# Cu₆Sn₅ growth with copper loss into tin

A flat layer of $\mathrm{Cu_6Sn_5}$ of thickness $x(t)$ lies between copper and tin. Copper atoms cross the layer and reach the tin side, where some build new compound and the rest dissolve in the tin. The problems below derive how this loss changes the growth law.

**Premises.** Cu is the only mobile species. $\mathrm{Cu_6Sn_5}$ is the only compound, with fixed composition. Copper is in ample supply, the layer stays in contact with both neighbours, and the tin next to it is saturated with Cu. The temperature is constant.

| Symbol | Meaning |
|---|---|
| $C_b$ | Cu atoms per volume of compound |
| $K$ | supply constant: the layer would grow at rate $K/x$ if all arriving Cu built compound |
| $D$ | diffusion coefficient of Cu in tin |
| $\Delta c$ | Cu concentration of saturated tin minus its initial value, which is zero for pure tin |
| $g$ | loss constant, $g=(\Delta c/C_b)\sqrt{D/\pi}$ |

Fluxes are atoms per area and time, positive from copper towards tin. $K$ has the unit length²/time, and $g$ has the unit length/time$^{1/2}$.

## Problem 1: Supply through the layer

The Cu flux in the layer is $J=-(C_bD_b/k_BT)\,\partial\mu/\partial z$, with constant $D_b$ and chemical potential $\mu$ of Cu. The drop of $\mu$ from the copper side to the tin side has the fixed value $\Delta\mu>0$. Find $K$, the place where the compound forms, and the growth law without loss.

### Solution

The Cu content per volume of compound is fixed, so no Cu accumulates inside the layer and $J$ is the same at every depth. Integration over the thickness gives

$$J\,x=\frac{C_bD_b\,\Delta\mu}{k_BT}.$$

New compound needs both Cu and Sn. Since Sn does not move through the layer, the compound forms at the tin side. A thickness $dx$ takes up $C_b\,dx$ copper atoms per area. If all arriving Cu is used, then

$$\frac{dx}{dt}=\frac{J}{C_b}=\frac{K}{x},\qquad K=\frac{D_b\,\Delta\mu}{k_BT}.$$

Hence $d(x^2)/dt=2{K}$, and a layer that starts at zero thickness obeys $x=\sqrt{2Kt}$.

## Problem 2: Loss into thick tin

Tin fills $z>0$ and contains no Cu at $t=0$. From then on its surface is held at $\Delta c$. Treat the surface as fixed and find the flux into the tin and the total uptake.

### Solution

The diffusion equation is $\partial c/\partial t=D\,\partial^2c/\partial z^2$. The conditions contain no length, so we try $c=\Delta c\,F(\zeta)$ with $\zeta=z/(2\sqrt{Dt})$. This gives

$$F''+2\zeta F'=0,\qquad F(0)=1,\qquad F(\infty)=0.$$

The first integration yields $F'\propto e^{-\zeta^2}$. The second, with the boundary values, yields $F=\operatorname{erfc}\zeta$. Since $F'(0)=-2/\sqrt\pi$, the flux at the surface is

$$J_d=-D\left.\frac{\partial c}{\partial z}\right|_{0}=\Delta c\sqrt{\frac{D}{\pi t}}.$$

Its time integral is the uptake per area,

$$N=2\,\Delta c\sqrt{\frac{Dt}{\pi}}.$$

## Problem 3: The reduced growth law

Combine supply and loss for a layer with $x(0)=0$. Keep the fixed tin surface of Problem 2.

### Solution

At the tin side, the arriving flux $C_bK/x$ splits into compound formation $C_b\,dx/dt$ and loss $J_d$. Division by $C_b$ gives

$$\frac{dx}{dt}=\frac{K}{x}-\frac{g}{\sqrt t}.$$

Insert $x=L\sqrt t$. Each term is then proportional to $1/\sqrt t$, and the coefficients must satisfy

$$\frac L2=\frac KL-g\quad\Longrightarrow\quad L^2+2gL-2{K}=0.$$

The positive root is

$$\boxed{x=L\sqrt t,\qquad L=\sqrt{g^2+2{K}}-g}$$

The growth remains parabolic because supply and loss fall with time in the same way. For $g=0$ the result returns to $L=\sqrt{2{K}}$.

**Check by counting atoms.** Expressed as compound thickness, the total supply up to time $t$ is $\int_0^t K/x\,dt'=2{K}\sqrt t/L$. The quadratic equation turns this into $L\sqrt t+2{g}\sqrt t$. The first part is the layer and the second is $N/C_b$.

## Problem 4: What a parabolic plot reveals

Find the fraction $\varphi$ of the arriving Cu that is lost. Relate it to the apparent constant $K_{\rm app}=L^2/2$, which follows when growth data are read with the loss-free law. Give the limits of weak and strong loss.

### Solution

The loss rate is $g/\sqrt t$ and the supply rate is $K/(L\sqrt t)$. Their ratio does not depend on time:

$$\varphi=\frac{gL}{K}.$$

The quadratic equation gives $gL=K-L^2/2$, so

$$K_{\rm app}=K(1-\varphi).$$

The apparent constant is thus the true one times the fraction of Cu that stays in the layer. A straight line of $x$ against $\sqrt t$ determines $L$ but does not separate $K$ from $g$.

With $u=g/\sqrt{2{K}}$ the reduction depends on one number:

$$\frac{L}{\sqrt{2{K}}}=\sqrt{1+u^2}-u=e^{-\operatorname{arsinh}u}.$$

For small $u$ this gives $L=\sqrt{2{K}}-g$ to first order in $g$. For $u\to\infty$ it gives $L\to K/g$, and $\varphi\to1$.

The growth coefficient passes smoothly from its loss-free value to the strong-loss limit as $u$ increases. The two limiting lines cross at $u=1/2$, where the full result is only 0.618 times the loss-free value. Plotted is $L/\sqrt{2K}$ against $u$ on logarithmic axes, with the strong-loss limit $K/g$ appearing as $1/(2u)$; no other parameter enters.

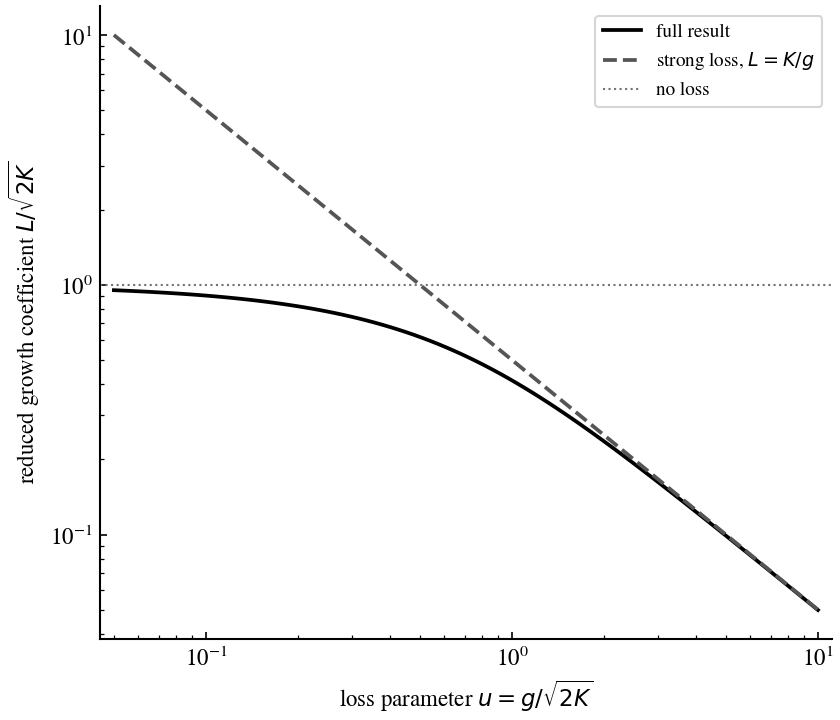

## Problem 5: The tin surface moves

Growth consumes tin, so the tin surface moves. Show that this changes $L$ little when $\Delta c$ is small. Let tin hold $n_S$ Sn atoms per volume, unchanged by the dissolved Cu, and let $x(0)=0$.

### Solution

**Position of the surface.** A layer of thickness $x$ contains $\tfrac56C_bx$ tin atoms per area. They came from a tin thickness $s=rx$ with $r=5C_b/(6n_S)$. For $x=L\sqrt t$ we write $s=2\lambda\sqrt{Dt}$, where $\lambda=rL/(2\sqrt D)$.

**Uptake.** In coordinates fixed to the tin, the solution for $z>s$ with $c(s)=\Delta c$ is

$$c=\Delta c\,\frac{\operatorname{erfc}\!\big(z/2\sqrt{Dt}\big)}{\operatorname{erfc}\lambda}.$$

Integration from $s$ to infinity gives the dissolved amount

$$N=2\Delta c\sqrt{\frac{Dt}{\pi}}\;p(\lambda),\qquad p(\lambda)=\frac{e^{-\lambda^2}}{\operatorname{erfc}\lambda}-\sqrt\pi\,\lambda.$$

All supplied Cu is in the layer or in the remaining tin, so $C_b\,dx/dt=C_bK/x-dN/dt$. Therefore

$$K=\tfrac{1}{2}L^2+g\,p(\lambda)\,L.$$

The right side is zero at $L=0$. It exceeds $K$ at $L=\sqrt{2{K}}$ because $p>0$. A positive solution therefore exists.

**Bounds on $p$.** We show that $1-\sqrt\pi\lambda\le p\le1$ for $\lambda\ge0$.

- The lower bound means $e^{-\lambda^2}-\operatorname{erfc}\lambda\ge0$. This difference vanishes at $0$ and $\infty$. Its derivative $2e^{-\lambda^2}(1/\sqrt\pi-\lambda)$ is first positive, then negative, so the difference is nowhere negative.
- The upper bound means $f=(1+\sqrt\pi\lambda)\operatorname{erfc}\lambda-e^{-\lambda^2}\ge0$. Again $f$ vanishes at both ends. Its derivative $f'=\sqrt\pi\operatorname{erfc}\lambda-(2/\sqrt\pi)e^{-\lambda^2}$ starts positive and tends to zero. Since $f''=e^{-\lambda^2}(4\lambda/\sqrt\pi-2)$ is first negative, then positive, $f'$ changes sign once, from plus to minus. Hence $f\ge0$.

**Bounds on $L$.** Call the boxed result $L_0$. It satisfies $K=\tfrac{1}{2}L_0^2+gL_0$. From $p\le1$ follows $K\le\tfrac{1}{2}L^2+gL$, so $L\ge L_0$.

For the other side, define $\delta=r\Delta c/C_b=5\Delta c/(6n_S)$ and take $\delta<1$. Then $g\sqrt\pi\lambda=\delta L/2$, and the lower bound on $p$ gives

$$K\ge\tfrac12(1-\delta)L^2+gL\ge\tfrac{1}{2}q^2+gq,\qquad q=L\sqrt{1-\delta}.$$

Hence $q\le L_0$, and together

$$L_0\le L\le\frac{L_0}{\sqrt{1-\delta}}.$$

Small $\delta$ suffices for the boxed law. No separate condition on the ratio of $K$ to $D$ is needed.

## Problem 6: A layer that is already there

At $t=0$ a layer of thickness $x_0>0$ touches pure tin. Use the rate equation of Problem 3, with its fixed tin surface, to find $x(t)$. Show that the layer first becomes thinner.

### Solution

Set $y=x/\sqrt t$ and $P=L+2{g}$. The polynomial of Problem 3 factors as $y^2+2gy-2{K}=(y-L)(y+P)$, and the rate equation becomes

$$t\,\frac{dy}{dt}=-\frac{(y-L)(y+P)}{2y}.$$

With $a=L/(L+P)$, partial fractions give

$$\left[\frac{a}{y-L}+\frac{1-a}{y+P}\right]dy=-\frac{dt}{2t}.$$

We integrate, return to $x$, and fix the constant by $x(0)=x_0$:

$$\big(x-L\sqrt t\,\big)^{a}\,\big(x+P\sqrt t\,\big)^{1-a}=x_0.$$

As $t\to\infty$ the second factor grows without bound, so the first tends to zero. The thickness approaches $L\sqrt t$, whatever $x_0$ was.

The ratio $y$ falls steadily from infinity towards $L$. The rate $dx/dt=(K/y-g)/\sqrt t$ is negative while $y>K/g$ and positive afterwards. Because $gL/K=\varphi<1$, the value $K/g$ lies above $L$ and is passed once. At that moment the thickness has its minimum,

$$\frac{x_{\min}}{x_0}=\Big(1-\frac{gL}{K}\Big)^{-a}\Big(1+\frac{gP}{K}\Big)^{-(1-a)},\qquad t_{\min}=\Big(\frac{g\,x_{\min}}{K}\Big)^2.$$

## Problem 7: Tin of finite thickness

The tin has thickness $h$ and a far face that no Cu crosses. Find when the flux of Problem 2 applies. Then bound the thickness that the layer can lose by dissolution, again with a fixed tin surface.

### Solution

With $w=2\sqrt{Dt}$, the conditions are met by the image series

$$c=\Delta c\sum_{n=0}^{\infty}(-1)^n\left[\operatorname{erfc}\frac{2nh+z}{w}+\operatorname{erfc}\frac{2(n+1)h-z}{w}\right].$$

At $z=0$ the sum telescopes to $\Delta c$. It is unchanged by $z\to2{h}-z$, so its slope at $z=h$ vanishes. The flux at $z=0$ is

$$J_d=\Delta c\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{n=1}^\infty(-1)^ne^{-(nh)^2/Dt}\right].$$

The terms alternate and shrink, so the bracket lies between $1-2e^{-h^2/Dt}$ and $1$. The thick-tin flux applies when $2e^{-h^2/Dt}$ is small.

For the bound, compare $x$ with the loss-free thickness $x_f$ of a layer with the same start. Loss gives $d(x^2)/dt\le2{K}$, hence $x\le x_f$ and $K/x\ge K/x_f$. The gap therefore obeys

$$\frac{d(x_f-x)}{dt}=\frac K{x_f}-\frac Kx+\frac{J_d}{C_b}\le\frac{J_d}{C_b}.$$

By the maximum principle $c\le\Delta c$, so the total uptake is at most $h\,\Delta c$. Integration yields

$$x_f-x\le\frac{h\,\Delta c}{C_b}.$$

## Problem 8: Cu₆Sn₅ beside pure tin at 150 °C

A copper/tin couple with an initially pure tin bar of length 5 cm is held at 150 °C for 100 h. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $K$ | 10⁻¹³ cm²/s |
| $D$ | 10⁻⁶ cm²/s |
| $\Delta c$ | 2 × 10¹⁸ cm⁻³ |
| $C_b$ | 3 × 10²² cm⁻³ |
| $n_S$ | 3.7 × 10²² cm⁻³ |

Find the thickness (a) for a layer that starts at zero and (b) for one that starts at 2 µm. (c) Bound the effect of the loss when the tin is a joint of height 100 µm. All results belong to this model.

### Solution

**Premises.** At the end of the anneal $2e^{-h^2/Dt}$ is 1.4 × 10⁻³⁰, and it is smaller at earlier times. The bar therefore counts as thick. The moving surface raises $L$ by at most a fraction $1/\sqrt{1-\delta}-1=$ 2.3 × 10⁻⁵.

**(a) Start at zero.** The loss constant is $g=$ 0.376 nm s$^{-1/2}$. The boxed law then gives:

| Quantity | Without loss | With loss |
|---|---|---|
| growth coefficient in nm s$^{-1/2}$ | 4.47 | 4.11 |
| final thickness in µm | 2.68 | 2.47 |

The layer is thinner by 8.06 %. The lost fraction of the arriving Cu is $\varphi=$ 0.155, so the loss-free reading of these data would give $K_{\rm app}=$ 8.45 × 10⁻¹⁴ cm²/s in place of $K$.

The dissolved Cu corresponds to 0.451 µm of compound. This is more than the gap between the two final thicknesses, because a thinner layer receives Cu faster.

**(b) Existing layer.** The layer shrinks at first and reaches its minimum of 1.972 µm after 1.53 h. It then grows. The implicit solution of Problem 6 gives 3.02 µm at the end, against $\sqrt{x_0^2+2Kt}=$ 3.35 µm without loss.

**(c) Thin joint.** The bound of Problem 7 is $h\Delta c/C_b=$ 6.67 nm, however long the anneal lasts. For a layer that starts at zero, this is at most 0.25 % of the loss-free thickness after 100 h. In this model the long bar takes up enough Cu to slow the layer visibly in the table above, while the thin joint saturates after a far smaller loss.